# Bennett relation for a tin-vapour pinch

## Statement

A static, straight Z-pinch whose electrons and ions share one uniform temperature $T$ satisfies

$$\mu_0 I^2 = 8\pi N_i\,(1+Z)\,k_B T .$$

Here $I$ is the total axial current, $N_i$ is the number of ions per unit length and $Z$ is the mean ion charge. The radial density profile does not enter. Solved for the line density, the relation reads

$$N_i=\frac{\mu_0 I^2}{8\pi(1+Z)k_BT}.$$

**Conventions.** SI units and cylindrical coordinates $(r,\theta,z)$ are used, with $dA=2\pi r\,dr$ for the area of an annulus. The density $n_i$ counts all tin nuclei, a neutral atom being an ion of charge zero, and $n_e$ is the electron density. The line density and the mean charge are

$$N_i=\int n_i\,dA,\qquad Z=\frac{\int n_e\,dA}{\int n_i\,dA}.$$

The charge state may therefore vary with radius.

**Common premises.**

- The column is infinitely long, axisymmetric and uniform along $z$.
- The current density has the single component $J_z(r)$, and the magnetic field has the single component $B_\theta(r)$.
- The plasma is at rest, and its net charge density is zero.
- The pressure is isotropic and ideal, $p=(n_i+n_e)k_BT$.
- Pressure and magnetic force are the only forces on the plasma as a whole.
- The permeability is $\mu_0$ everywhere.

With uniform $T$, the pressure integrated over the cross-section is

$$\Pi\equiv\int p\,dA=k_BT\int(n_i+n_e)\,dA=N_i(1+Z)k_BT .\tag{1}$$

The relation is thus equivalent to $\Pi=\mu_0I^2/8\pi$, and this is what the two derivations prove.

## Line density of the tin pinch

The current is 20 kA and the temperature is $k_BT=$ 30 eV, which corresponds to 3.48 × 10⁵ K. The mean ion charge is an assumed parameter of the model, $Z=$ 10. The relation then gives

$N_i=$ 3.78 × 10¹⁵ cm$^{-1}$.

With a tin atomic mass of 118.71 amu, the mass per unit length is 0.746 µg/cm.

Current and temperature alone fix the number of ions and electrons together, $N_i(1+Z)=$ 4.16 × 10¹⁶ cm$^{-1}$. The assumed charge decides how this total is shared. Two further assumed charges show the effect:

| Assumed $Z$ | $N_i$ (cm$^{-1}$) | $ZN_i$ (cm$^{-1}$) |
|---|---|---|
| 8 | 4.62 × 10¹⁵ | 3.70 × 10¹⁶ |
| 10 | 3.78 × 10¹⁵ | 3.78 × 10¹⁶ |
| 12 | 3.20 × 10¹⁵ | 3.84 × 10¹⁶ |

A volume density requires a radius as well. For an assumed column radius $a=$ 0.2 mm, the mean ion density $N_i/\pi a^2$ is 3.01 × 10¹⁸ cm$^{-3}$. The field at the edge, $B_a=\mu_0I/2\pi a$, is 20 T. Dividing $\Pi=\mu_0I^2/8\pi$ by $\pi a^2$ gives the mean pressure

$$\bar p=\frac{\mu_0I^2}{8\pi^2a^2}=\frac{B_a^2}{2\mu_0},$$

which is 159 MPa in this model.

## First derivation: local force balance

This route starts from the force on each volume element and integrates it over the cross-section. It takes $p$ to be differentiable, $J_z$ to be finite, and $r^2p\to0$ as $r\to\infty$.

**Step 1: the balance.** Since $\hat z\times\hat\theta=-\hat r$, the radial magnetic force density is $-J_zB_\theta$. Zero net charge density removes the electric force on the plasma as a whole. A plasma at rest therefore satisfies

$$\frac{dp}{dr}=-J_zB_\theta .\tag{2}$$

**Step 2: the enclosed current.** Let $I_r(r)$ be the current inside radius $r$. Its definition and Ampère's law give

$$J_z=\frac{1}{2\pi r}\frac{dI_r}{dr},\qquad B_\theta=\frac{\mu_0I_r}{2\pi r}.$$

Inserting both into (2) makes the right-hand side a derivative of $I_r^2$:

$$\frac{dp}{dr}=-\frac{\mu_0}{4\pi^2r^2}\,I_r\frac{dI_r}{dr}=-\frac{\mu_0}{8\pi^2r^2}\frac{d(I_r^2)}{dr}.$$

**Step 3: the weighted integral.** Multiplication by $\pi r^2$ removes the radius from the right-hand side:

$$\pi r^2\frac{dp}{dr}=-\frac{\mu_0}{8\pi}\frac{d(I_r^2)}{dr}.$$

Integrate from the axis, where $I_r=0$, to radius $r$, and treat the left-hand side by parts. The result is

$$\int_0^r2\pi s\,p(s)\,ds-\pi r^2p(r)=\frac{\mu_0I_r^2(r)}{8\pi}.\tag{3}$$

**Step 4: the whole column.** As $r\to\infty$, the integral tends to $\Pi$, the term $\pi r^2p$ vanishes, and $I_r\to I$. Hence $\Pi=\mu_0I^2/8\pi$, and (1) turns this into the Bennett relation. $\square$

**Which profiles are possible.** The right-hand side of (3) cannot be negative. The pressure averaged over the disc of radius $r$ must therefore be at least $p(r)$, for every $r$. A pressure that nowhere increases outward meets this condition. For each such profile, (3) supplies the enclosed current that holds it in balance. Profile independence thus means that all equilibrium profiles with the same $N_i$, $Z$ and $T$ carry the same total current, while the distribution of that current differs.

**Example: a Gaussian column.** Let $Z$ be the same at every radius, and let $n_i=(N_i/\pi w^2)\,e^{-r^2/w^2}$. With $x=r/w$, the two terms on the left of (3) are $\Pi(1-e^{-x^2})$ and $\Pi x^2e^{-x^2}$. Therefore

$$\frac{I_r^2}{I^2}=1-(1+x^2)e^{-x^2}.$$

The fraction of the current inside $r=w$ is 0.514. As $x\to\infty$ the ratio tends to 1, so the width $w$ drops out of the total current.

The terms of (3), divided by $\Pi$, are plotted against $r/w$ for the Gaussian column with uniform $Z$ and $T$. The edge term is largest at $r=w$ and then dies away, so that the pressure integral and $I_r^2/I^2$ merge and approach 1 together.

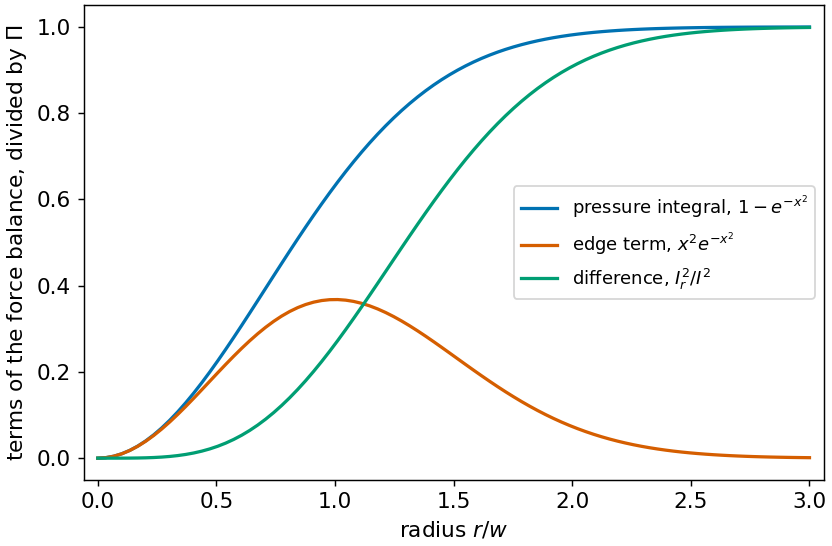

## Second derivation: virtual work and magnetic energy

This route compares the work of the gas pressure with the work of the magnetic field when the whole column is slightly enlarged.

**Step 1: the arrangement.** Let the plasma end at a finite radius $a$, with vacuum outside. A fixed, perfectly conducting coaxial shell of inner radius $b>a$ returns the current. By axial symmetry and Ampère's law, the shell current produces no field inside the shell, so it exerts no force on the column.

Now move all material from radius $s$ to $\lambda s$, with no axial motion, and let each thin tube of current keep its current. In equilibrium the total force on each element vanishes. The total work in a small displacement from $\lambda=1$ to $1+\delta\lambda$ must therefore vanish too.

**Step 2: work of the pressure.** Each annulus changes its area from $dA$ to $\lambda^2dA$. To first order, the area grows by $2\,\delta\lambda\,dA$. The gas thus does the work, per unit length,

$$\delta A_{\rm gas}=2\,\delta\lambda\int p\,dA=2\Pi\,\delta\lambda .\tag{4}$$

**Step 3: work of the field at fixed currents.** Let $\Phi$ be the magnetic flux per unit length between a current tube and the shell. The stored magnetic energy per unit length is

$$W=\tfrac12\int\Phi\,dI_r .$$

When the fluxes change at fixed tube currents, the stored energy changes by $\delta W=\tfrac12\int\delta\Phi\,dI_r$. Against the induced voltages, the source supplies $\int\delta\Phi\,dI_r=2\,\delta W$. The energy not stored is the mechanical work done by the field on the plasma:

$$\delta A_{\rm mag}=2\,\delta W-\delta W=\delta W .\tag{5}$$

Resistive heating is supplied in addition by the source and appears as heat, so it cancels from this balance.

**Step 4: the energy as a function of scale.** For a tube at radius $s$, the flux is $\Phi(s)=\int_s^bB_\theta\,dr$. Integration by parts, with $I_r(0)=0$ and $\Phi(b)=0$, gives

$$W=\frac12\int_0^bI_rB_\theta\,dr=\frac{\mu_0}{4\pi}\int_0^b\frac{I_r^2(r)}{r}\,dr .$$

After the enlargement, the current inside $r$ is $I_r(r/\lambda)$. The substitution $s=r/\lambda$ leaves the integrand unchanged and moves the upper limit:

$$W(\lambda)=\frac{\mu_0}{4\pi}\int_0^{b/\lambda}\frac{I_r^2(s)}{s}\,ds .$$

As long as $\lambda a<b$, the moving limit lies outside the original column, where $I_r=I$. Hence

$$W(\lambda)=W(1)-\frac{\mu_0I^2}{4\pi}\ln\lambda .\tag{6}$$

The current profile affects the constant $W(1)$ and leaves the dependence on $\lambda$ unchanged.

**Step 5: the balance.** Equations (5) and (6) give $\delta A_{\rm mag}=-(\mu_0I^2/4\pi)\,\delta\lambda$ at $\lambda=1$. Adding (4) and setting the total work to zero yields

$$2\Pi-\frac{\mu_0I^2}{4\pi}=0 .$$

Thus $\Pi=\mu_0I^2/8\pi$, and (1) again gives the Bennett relation. $\square$

**Example: a parabolic current density.** For $J_z=J_0(1-r^2/a^2)$ the total current is $I=\pi J_0a^2/2$, and the energy integral gives

$$W(\lambda)=\frac{\mu_0I^2}{4\pi}\left[\frac{11}{24}+\ln\frac{b}{\lambda a}\right].$$

Its derivative at $\lambda=1$ is $-\mu_0I^2/4\pi$, as (6) requires. For the same current density, integrating (2) inward from $p(a)=0$ gives, with $u=r^2/a^2$,

$$p=\frac{\mu_0J_0^2a^2}{2}\left[\frac5{24}-\frac u2+\frac{3u^2}{8}-\frac{u^3}{12}\right].$$

Its integral over the cross-section is $\Pi=\pi\mu_0J_0^2a^4/32=\mu_0I^2/8\pi$. The two routes therefore agree for this profile.

**Consequence for the radius.** Keep $I$, $N_i$, $Z$ and $T$ fixed while the column is scaled. Then $\Pi$ stays the same by (1), and the net work per unit change of $\ln\lambda$ is $2\Pi-\mu_0I^2/4\pi$ at every scale with $\lambda a<b$. The Bennett relation consequently fixes the line density without fixing the radius. If the line density exceeds the Bennett value, the net work for expansion is positive and the forces drive this scaling motion outward. If it is smaller, they drive it inward.

## What each route assumes

Both routes use the common premises listed at the start. Uniform temperature enters through (1) alone. If electrons and ions share a temperature that varies with radius, both proofs of $\Pi=\mu_0I^2/8\pi$ remain intact, and $T$ in the relation is replaced by the particle-weighted mean

$$\langle T\rangle=\frac{\int(n_i+n_e)T\,dA}{\int(n_i+n_e)\,dA}.$$

The remaining assumptions differ:

| | Force balance | Virtual work |
|---|---|---|
| Starting law | Zero force density at each radius | Zero total work in a uniform radial scaling |
| Magnetic input | Lorentz force and Ampère's law | Field energy, induction and Ampère's law |
| Outer boundary | $r^2p\to0$; the column may extend without limit | Finite radius $a$, vacuum outside, return shell at $b>a$ |
| Smoothness | Differentiable $p$ and finite $J_z$ | Finite integrals for $\Pi$ and $W$ |
| Held fixed | Nothing is displaced | Current in each tube, shell radius and axial length |
| Further result | Enclosed current at each radius, from (3) | Direction of the scaling force away from balance |

The smoothness conditions matter for a current sheet. If all the current flows on the surface $r=a$, then $J_z$ is not finite there and the first derivation does not apply as written. The second does apply: $I_r=0$ inside the column, $W(\lambda)=(\mu_0I^2/4\pi)\ln(b/\lambda a)$, and the balance of work again gives $\Pi=\mu_0I^2/8\pi$.

Conversely, the Gaussian column has no finite edge. It lies outside the second derivation as written, whereas the first includes it because $r^2e^{-r^2/w^2}\to0$.